Box–Muller and polar Gaussian generators: limits and scaling

Premises. Uniform variates are independent and arithmetic is unrounded. A model silicon transistor has threshold voltage V = V₀ + σz, with z standard normal and σ = A/√(WL), for gate width W, length L and matching coefficient A.

1. Generators

For u₁, u₂ uniform on (0,1], set r = √(−2 ln u₁), θ = 2πu₂, z₁ = r cos θ, z₂ = r sin θ. Since u₁ = exp(−r²/2) and dz₁dz₂ = r dr dθ,

|du₁du₂| = exp[−(z₁² + z₂²)/2] dz₁dz₂/(2π).

The density factorises, so z₁ and z₂ are independent standard normals.

In the polar form, draw v₁, v₂ uniformly on [−1,1) and accept if s = v₁² + v₂² lies in (0,1). The acceptance is the disc-to-square area ratio, π/4. Because dv₁dv₂ = ds dθ/2, the accepted s and angle θ are independent and uniform. Thus s replaces u₁:

zᵢ = vᵢ√(−2 ln s/s).

2. Dimensional analysis and margin

A has dimension voltage × length, so a margin ΔV > 0 enters through k = ΔV√(WL)/A. The other dimensionless parameters are word length w and sample count N.

The probability Q of z > k is the tail integral of φ(z) = exp(−z²/2)/√(2π). Expanding φ for small k, and integrating by parts for large k, gives

Q = 1/2 − kφ(0)[1 − k²/6 + …],
Q = [φ(k)/k][1 − 1/k² + …].

The bracketed corrections cross at k = 6^(1/4) = 1.57.

3. Word length

Take u₁ = j/2^w, j = 1, …, 2^w, keeping θ continuous. The largest radius is

R = √(2w ln 2).

Polar coordinates v₁, v₂ restricted to multiples of 2^(1−w) have smallest accepted s = 2^(2−2w), giving the different cutoff √(4(w−1) ln 2).

In the trigonometric form, radii exceed k for j < M = 2^w exp(−k²/2). Define the angular fraction f(x) = arccos(k/r)/π, with r² = R² − 2 ln x, for 0 < x < M, and zero beyond. The generated probability P of z₁ > k and the target Q are

P = 2^(−w) Σⱼ f(j),  Q = 2^(−w) ∫₀^M f dx.

Small M. For M ≤ 1, P = 0: the crossover word length is w* = k²/(2 ln 2), proportional to WL at fixed ΔV. For 1 < M ≤ 2, one radius contributes. Expanding arccos(1 − δ), with δ = 1 − k/R,

P = 2^(−w) √(2δ) [1 + δ/12 + …]/π.

Large M. With {x} the fractional part, integration by parts gives

D = 2^w(Q − P) = ∫₀^M {x}(−f′) dx,
−f′ = k/[πx r²√(r² − k²)].

Since f falls from 1/2 to 0, the relative deficit b = (Q − P)/Q obeys 0 ≤ b ≤ 2^(−w−1)/Q. At fixed k and large R, the interval x < 1 contributes O(R⁻³) to D. Beyond it {x} averages to 1/2, so

D ≈ f(1)/2 = arccos(k/R)/(2π) ≈ 1/4 − k/(2πR).

4. Sample count

For P > 0, N independent values of z₁ give a binomial failure fraction with variance P(1 − P)/N. Its root-mean-square error relative to Q is

ε = b√(1 + N*/N),  N* = P(1 − P)/(Q − P)².

For N ≪ N*, noise dominates: ε ≈ b√(N*/N)[1 + N/(2N*)].
For N ≫ N*, bias dominates: ε ≈ b[1 + N*/(2N)].

5. Numbers

Assume A = 1.5 V·nm and W = L = 50 nm, so σ = 30 mV. At k = 6, ΔV = 180 mV, Q = 9.87 × 10⁻¹⁰ and w* = 25.97.

For w = 32:

• R = 6.66, or 200 mV; the polar cutoff is 9.27.
• M = 65.4, and the sum gives P = 9.67 × 10⁻¹⁰.
• b = 1.95 %, against 1.69 % from the leading arccos term.
• N* = 2.62 × 10¹².

At this word length and ΔV, the trigonometric generator produces no failures for square gates of side 55.5 nm or more.

The exact relative deficit b is compared with its leading arccos estimate and the bound 2^(−w−1)/Q, for w = 32 and margins k up to the cutoff R = 6.66. The deficit rises from below one percent to b = 1 at the cutoff, always staying under the bound. The arccos term follows it from slightly below while many radii contribute, but fails near R, where only a few remain.

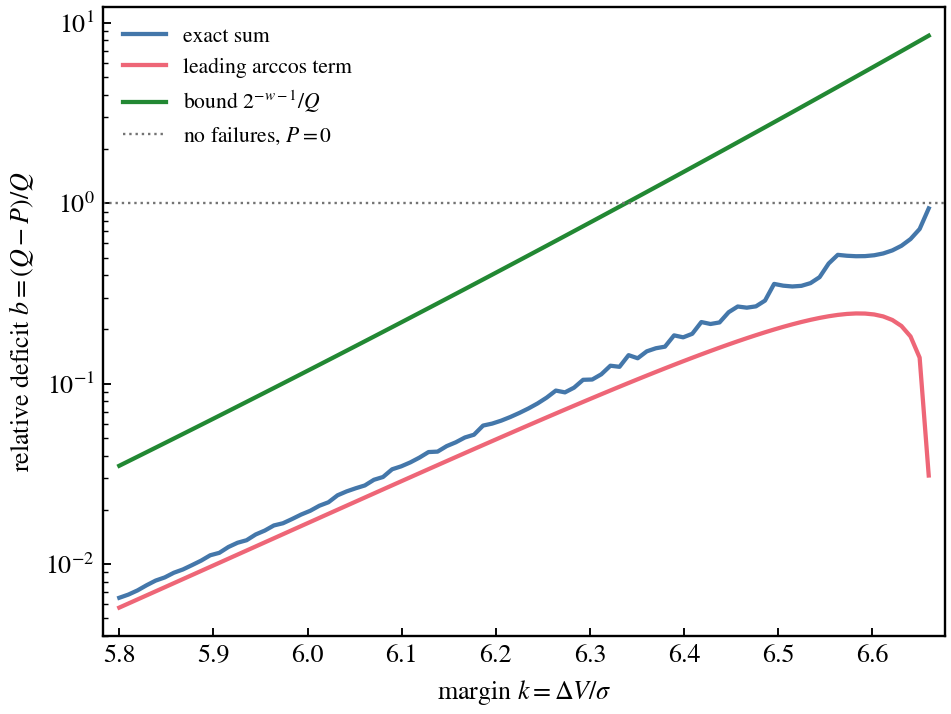

